## Appendix: Critical wavevector for Landau damping from two pair transitions

**Conventions.** A degenerate electron gas of density $n$ at zero temperature occupies one isotropic parabolic band of mass $m$, with spin degeneracy 2 and a constant background permittivity $\varepsilon_b$. The electrons of the gas are nonrelativistic and are treated in the random-phase approximation (RPA). Define

$$v_F=\frac{\hbar k_F}{m},\quad \omega_p^2=\frac{ne^2}{\varepsilon_b\varepsilon_0 m},\quad \omega_q=\frac{\hbar q^2}{2m},\quad z=\frac{q}{2k_F},\quad \kappa=\frac{k_{TF}^2}{k_F^2}=\frac{3\omega_p^2}{v_F^2k_F^2}.$$

With $a_B=4\pi\varepsilon_b\varepsilon_0\hbar^2/(me^2)$ and $r_s=(3/4\pi n)^{1/3}/a_B$, this gives $\kappa=(4/\pi)(4/9\pi)^{1/3}r_s$. The high-density limit is therefore $\kappa\to0$. The highest frequency of a single electron–hole pair is $\omega_+=v_Fq+\omega_q=v_Fq(1+z)$.

### The model

Keep two pair transitions at each $q$. Electrons at rest supply the frequency $\omega_q$ with strength $1-f$. Electrons at the forward Fermi point supply $\omega_+$ with strength $f$, where $0<f<1$. The strengths add to 1, as the f-sum rule requires:

$$\frac{\varepsilon}{\varepsilon_b}=1-\omega_p^2\left[\frac{1-f}{\omega^2-\omega_q^2}+\frac{f}{\omega^2-\omega_+^2}\right].$$

Its zeros are the eigenvalues $\omega^2$ of

$$D=\begin{pmatrix}\omega_q^2+(1-f)\omega_p^2&\sqrt{f(1-f)}\,\omega_p^2\\ \sqrt{f(1-f)}\,\omega_p^2&\omega_+^2+f\omega_p^2\end{pmatrix}.$$

For $f\to0$ the plasmon, $\omega^2=\omega_q^2+\omega_p^2$, crosses the pair edge where $\omega_+^2-\omega_q^2=\omega_p^2$, that is,

$$\frac{12z^2}{\kappa}=\frac{1}{1+2z}.$$

For $\kappa\le4/9$ the positive root of this cubic is

$$z_c=-\frac16+\frac13\cos\left[\frac13\arccos\left(\frac{9\kappa}{2}-1\right)\right].$$

At this same $q_c=2k_Fz_c$, a finite $f$ gives

$$\omega^2=\omega_+^2\pm\sqrt f\,\omega_p^2.$$

The upper normalised eigenvector has the squared component $(1+\sqrt f)/2$ on the edge transition. As $f\to0$ the splitting closes and the plasmon and the pair share the mode equally. Because $D$ is symmetric and positive definite, its frequencies are real: the model shows resonant mixing at the crossing, while decay requires a continuum.

### The Fermi sphere

Let $s$ be the component of the initial electron velocity along $\mathbf q$, divided by $v_F$. For $\omega>\omega_+$ the Lindhard function is

$$\frac{\varepsilon}{\varepsilon_b}=1-\omega_p^2\int_{-1}^{1}\frac{\tfrac34(1-s^2)\,ds}{(\omega-v_Fqs)^2-\omega_q^2}.$$

Combining $s$ with $-s$ gives a sum over transitions of frequency $\Omega_s=v_Fqs+\omega_q$ and signed strength $\Omega_s/\omega_q$, whose mean is 1. The weight $1-s^2$ vanishes at the forward Fermi point, which corresponds to $f\to0$ in the model.

At $\omega=\omega_+$ one factor $1-s$ cancels, and $\varepsilon=0$ becomes

$$\frac{12z^2}{\kappa}=\frac34\int_{-1}^{1}\frac{1+s}{1-s+2z}\,ds=\frac32\left[(1+z)\ln\left(1+\frac1z\right)-1\right],$$

or

$$\boxed{\frac{8z_c^2k_F^2}{k_{TF}^2}=(1+z_c)\ln\left(1+\frac1{z_c}\right)-1.}$$

The left side rises with $z$ and the right side falls, so there is one root. Above the edge $\varepsilon$ rises with $\omega$ towards $\varepsilon_b$. A zero above the edge therefore exists for $q<q_c$ and is absent for $q>q_c$. For $q<2k_F$ single pairs fill $0<\omega<\omega_+$, so a plasma oscillation that has entered this range can decay into pairs.

### Comparison

Let $R=q_cv_F/\omega_p$, so that $R^2=12z_c^2/\kappa$. The model gives $R=(1+2z_c)^{-1/2}\to1$ as $\kappa\to0$, which is the simple estimate $q_c\simeq\omega_p/v_F$. On the sphere,

$$R^2\simeq\frac32\left(\ln\frac1{z_c}-1\right),\qquad R\simeq\left[\frac34W\left(\frac{16}{e^2\kappa}\right)\right]^{1/2},$$

where $W$ is the principal Lambert function and $e$ inside its argument is the base of natural logarithms. Thus $R^2$ diverges logarithmically as $\kappa\to0$: the simple estimate gives the scale $\omega_p/v_F$ but misses the growing factor due to electrons near the forward Fermi point.

The plot below shows $R^2$ against $z_c$ for the Fermi sphere, its small-$z_c$ form and the two-transition model, with $\kappa$ fixed at each point by the respective critical condition. Towards small $z_c$, the high-density limit, the sphere's curve approaches the straight line of the logarithm and keeps rising, while the model levels off at 1.

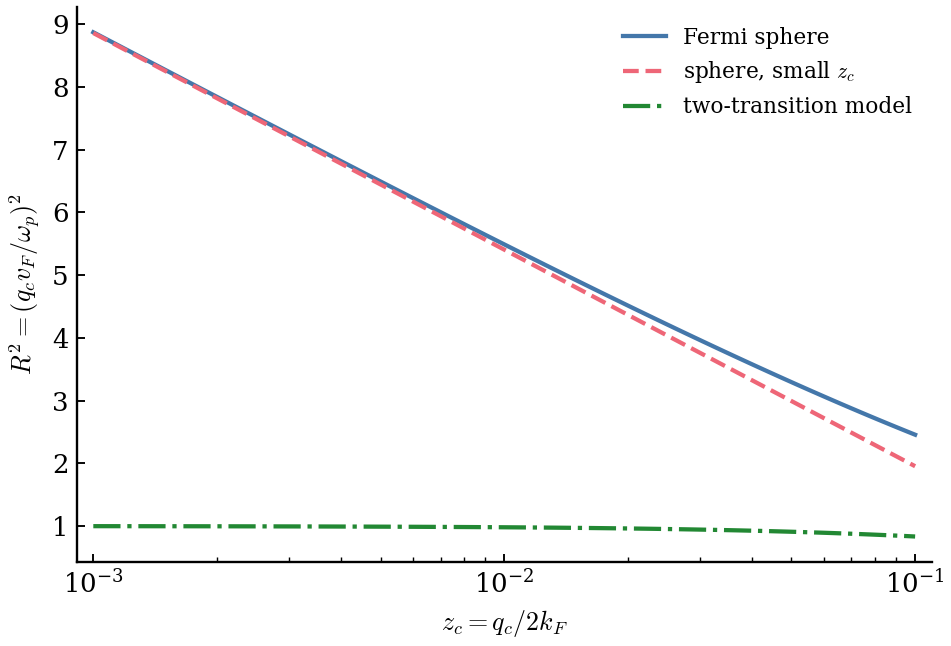

| $r_s$ | $z_c$, model | $R$, model | $z_c$, sphere | $R$, sphere | $R$, Lambert form |
|---|---|---|---|---|---|
| 0.1 | 0.0697 | 0.937 | 0.113 | 1.52 | 1.38 |
| 0.01 | 0.0230 | 0.978 | 0.0438 | 1.86 | 1.80 |
| 0.001 | 0.00738 | 0.993 | 0.0163 | 2.19 | 2.17 |

**A doped model semiconductor.** Assume $n=$ 10¹⁹ cm⁻³, $m/m_e=$ 0.02 and $\varepsilon_b=$ 15. Then $r_s=$ 0.0726, $\hbar\omega_p=$ 214 meV and $\omega_p/v_F=$ 0.0844 nm⁻¹. The critical wavevector is 0.0798 nm⁻¹ in the two-transition model and 0.133 nm⁻¹ on the sphere. With an assumed edge strength $f=$ 0.01, the two model modes at the model's $q_c$ lie at 204 and 225 meV.

For a fast electron with wavevectors $k_0$ before and $k_1$ after the loss,

$$q^2=(k_0-k_1)^2+4k_0k_1\sin^2(\theta/2).$$

When $k_0-k_1\ll q_c\ll k_0$, the plasmon cut-off angle is $\theta_c\simeq q_c/k_0$. At 100 keV, with relativistic $k_0$, the sphere gives $(k_0-k_1)/q_c=$ 0.0258 and $\theta_c=$ 7.81 × 10⁻⁵ rad.